**Student:** Why should one length decide how far the drain reaches into a double-gate channel?

**Lecturer:** Take a two-dimensional model: a silicon fin $|x|<a=t_{si}/2$, an oxide of thickness $b=t_{ox}$ on each side, and ideal metal gates at one voltage. Each layer has a constant, isotropic permittivity. Layers and fixed charge are uniform along $y$, the distance from the drain, and mobile charge is omitted.

Subtract the long-channel potential. The remainder obeys Laplace's equation and vanishes on the gates. Its symmetric modes are $\cos(kx)\,e^{-ky}$ in silicon and $A\sin[k(a+b-|x|)]\,e^{-ky}$ in the oxide. With $r=\varepsilon_{ox}/\varepsilon_{si}$, continuity of potential and normal displacement gives $\cos ka=A\sin kb$ and $\sin ka=rA\cos kb$. Hence

$$\tan ka\,\tan kb=r. \tag{1}$$

The smallest positive root decays slowest and defines $\lambda=1/k$.

**Student:** Couldn't dimensional analysis give me that?

**Lecturer:** It leaves a function of two ratios. Put $M=\max(a,b)$, $s=\min(a,b)/M\le1$ and $u=kM$:

$$\tan u\,\tan su=r,\qquad \lambda=\frac{M}{u(s,r)}. \tag{2}$$

The left side rises monotonically from zero to infinity on $0<u<\pi/2$, so one root lies there, and $\lambda$ has a floor:

$$\lambda>\lambda_\infty=2M/\pi.$$

Antisymmetric modes, with $\sin kx$ in silicon, require $\cos ka\sin kb+r\sin ka\cos kb=0$. Both terms are positive on that interval, so these modes decay faster.

**Student:** But my layers are thin. I'll replace each tangent by its argument and get

$$\lambda_0^2=\frac{ab}{r}=\frac{\varepsilon_{si}t_{si}t_{ox}}{2\varepsilon_{ox}}.$$

**Lecturer:** Thin compared with what? Shrink both layers by one factor: $s$ and $r$ stay fixed, and so do both arguments. Your step needs $u^2\approx r/s\ll1$, which demands a small permittivity ratio. Expanding (2) gives $r=su^2[1+(1+s^2)u^2/3+\dots]$, so

$$\lambda^2=\frac{ab}{r}+\frac{a^2+b^2}{3}+O(M^2r/s). \tag{3}$$

Since $\tan z>z$ for $0<z<\pi/2$, your $\lambda_0$ is a second lower bound.

**Student:** Then I'll raise the oxide permittivity until $\lambda$ vanishes.

**Lecturer:** You meet the floor. Rewrite (2) as

$$\frac{\lambda}{\lambda_\infty}=\frac{\pi}{2u}=1+\frac1u\arctan\frac{\tan su}{r}. \tag{4}$$

For $r\to\infty$ at fixed $s<1$, $u\to\pi/2$ and

$$\frac{\lambda}{\lambda_\infty}=1+\frac{2}{\pi r}\tan\frac{\pi s}{2}+O(r^{-2}).$$

**Student:** Your correction diverges at $s=1$.

**Lecturer:** There (2) solves directly: $u=\arctan\sqrt r$. The approach is slower, $\lambda/\lambda_\infty=1+2/(\pi\sqrt r)+O(1/r)$.

**Student:** And if I thin just one layer?

**Lecturer:** For $s\ll\min(1,r)$ the arctangent in (4) is $su/r+(r^2-1)(su/r)^3/3+\dots$, giving

$$\frac{\lambda}{\lambda_\infty}=1+\frac sr+\frac{\pi^2}{12}(r^2-1)\left(\frac sr\right)^3+\dots \tag{5}$$

To first order, a thin oxide gives $\lambda\approx(t_{si}+2t_{ox}/r)/\pi$, and a thin fin gives $\lambda\approx(2t_{ox}+t_{si}/r)/\pi$. The remaining layer sets the floor.

**Student:** Where does my square root give way to that floor?

**Lecturer:** Define the crossover by $\lambda_0=\lambda_\infty$, which gives $r_c=\pi^2s/4$. For $r>\pi^2/4$ the floor is the larger bound at every thickness ratio. For smaller $r$, your bound is the larger within

$$\frac{4r}{\pi^2}<\frac{t_{si}}{2t_{ox}}<\frac{\pi^2}{4r}. \tag{6}$$

**Student:** None of those expansions covers $r$ and $s$ both near one.

**Lecturer:** Then expand about equal permittivities. With $\rho=(r-1)/(r+1)$, the product formulas turn (1) into $\cos k(a+b)=-\rho\cos k(a-b)$. At $\rho=0$, $\lambda$ is the gate separation divided by $\pi$. One iteration gives

$$\frac{a+b}{\lambda}=\frac\pi2+\rho\cos\frac{\pi(a-b)}{2(a+b)}+O(\rho^2). \tag{7}$$

**Student:** Show me numbers for a 6 nm fin with 4 nm of HfO₂.

**Lecturer:** Silicon has relative permittivity 11.7 (compiled value, Ioffe Institute). Represent the HfO₂ by a dielectric with an assumed value of 20, so the results are this model's. Then $s$ = 0.750, $r$ = 1.71 and $\rho$ = 0.262.

| Formula | Length (nm) | Ratio to $\lambda$ |
|---|---|---|
| Root of (1) | 3.83 | 1 |
| $\lambda_0$ | 2.65 | 0.691 |
| Small $r$, (3) | 3.92 | 1.022 |
| Floor $\lambda_\infty$ | 2.55 | 0.664 |
| Small $s$, (5) to first order | 3.66 | 0.956 |
| Small $\rho$, (7) | 3.83 | 1.000 |

The fin sits near the crossover, $r_c$ = 1.85, and the window (6) spans widths from 5.54 to 11.5 nm. Both bounds fall short by more than a quarter, while (7) comes closest.

The plot below shows $\lambda$, its two lower bounds and (7) as the oxide permittivity varies, with $t_{si}$ = 6 nm, $t_{ox}$ = 4 nm and $\varepsilon_{si}$ = 11.7 held fixed. The root of (1) follows your $\lambda_0$ at small $\varepsilon_{ox}$, but at large $\varepsilon_{ox}$ it levels off toward the floor of 2.55 nm. Around the crossover at $\varepsilon_{ox}$ = 21.7 it lies well above both bounds, and there (7) tracks it closely.

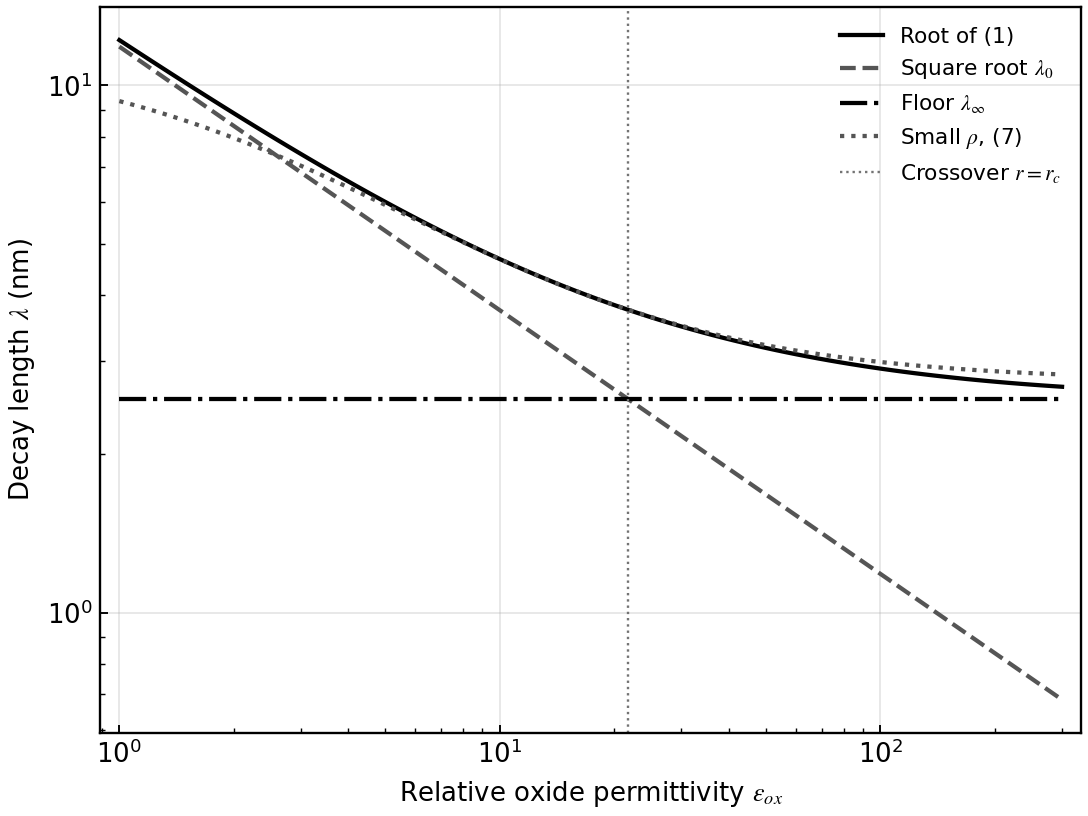

**Student:** So which parameter should I change?

**Lecturer:** Differentiate the logarithm of (1), with $p=2ka/\sin2ka$ and $q=2kb/\sin2kb$:

$$d\ln\lambda=\frac{p\,d\ln t_{si}+q\,d\ln t_{ox}-d\ln r}{p+q}.$$

The two thickness exponents sum to one, as dimensional analysis requires. Because $z/\sin z$ increases on $(0,\pi)$, the oxide has the larger exponent when $t_{ox}>t_{si}/2$. Here they are 0.395 for the fin and 0.605 for the oxide, while the exponent of $r$ is −0.252.

**Student:** Surely two oxides with equal capacitance per area are equivalent.

**Lecturer:** Halve both $t_{ox}$ and $\varepsilon_{ox}$. The capacitance per area $\varepsilon_{ox}/t_{ox}$ and your $\lambda_0$ stay the same, yet the root of (1) gives a $\lambda$ that falls from 3.83 to 3.34 nm. The physical oxide thickness matters in its own right.